# Choosing a projector width for an 800 nm pulse

A model atom has Gaussian s and p projectors of common width σ (strengths −1 and 0.5 hartree), and its electron occupies the s-projector function itself. Your code expands the projectors' field phases to second order in the vector potential $A$.

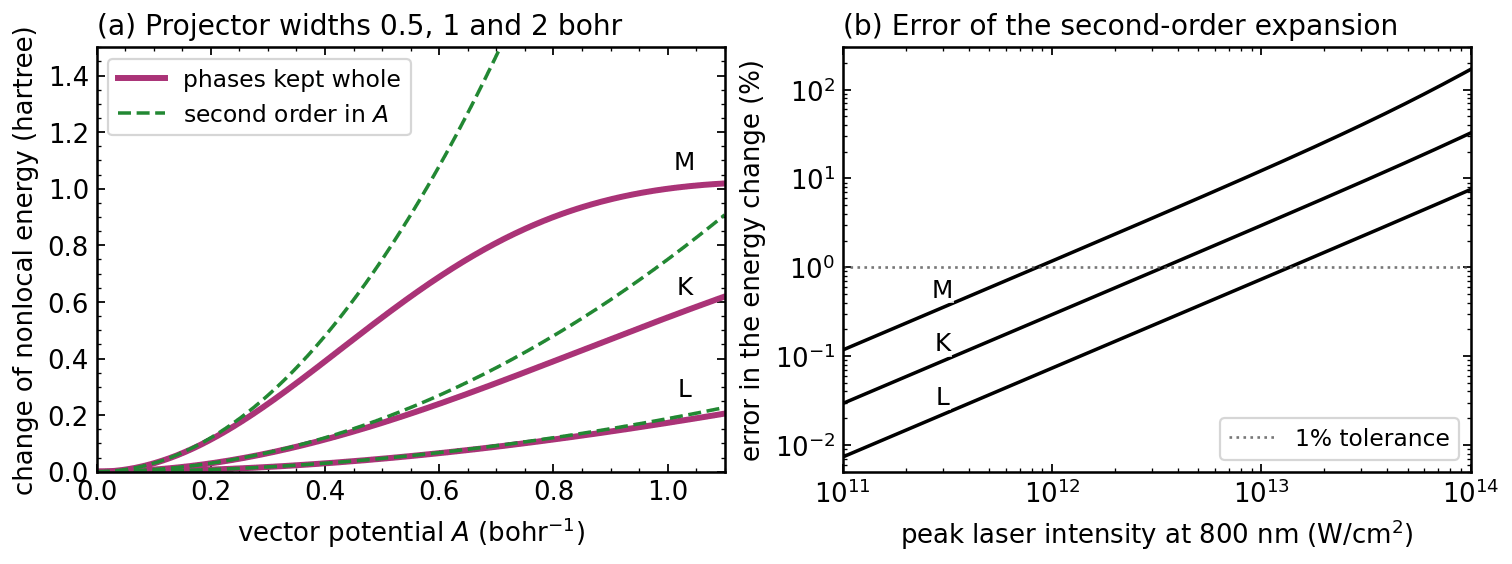

Wider projectors tolerate a coarser grid. For a peak intensity of $10^{13}$ W/cm², which is the widest choice that keeps the error in the nonlocal energy change at peak $A$ below 1%?

**A.** 0.35 bohr  
**B.** 0.55 bohr  
**C.** 0.75 bohr  
**D.** 1.7 bohr

**Answer: B.** In panel (a), the energy rises initially as $A^2\sigma^2$, so M is the widest projector and L the narrowest. In panel (b), each halving of σ lowers the small errors fourfold: error ∝ σ². Start from K (σ = 1 bohr) at $10^{13}$ W/cm² and scale its error down to the dotted line. The limit is close to 0.58 bohr.

- **A** is safe but needlessly narrow; it follows from taking the error as proportional to σ.
- **C** gives about 1.7%. The first neglected energy term does scale as σ⁴, but the percentage divides it by a change that scales as σ².
- **D** reverses the width order and lands between K and M, near 9%.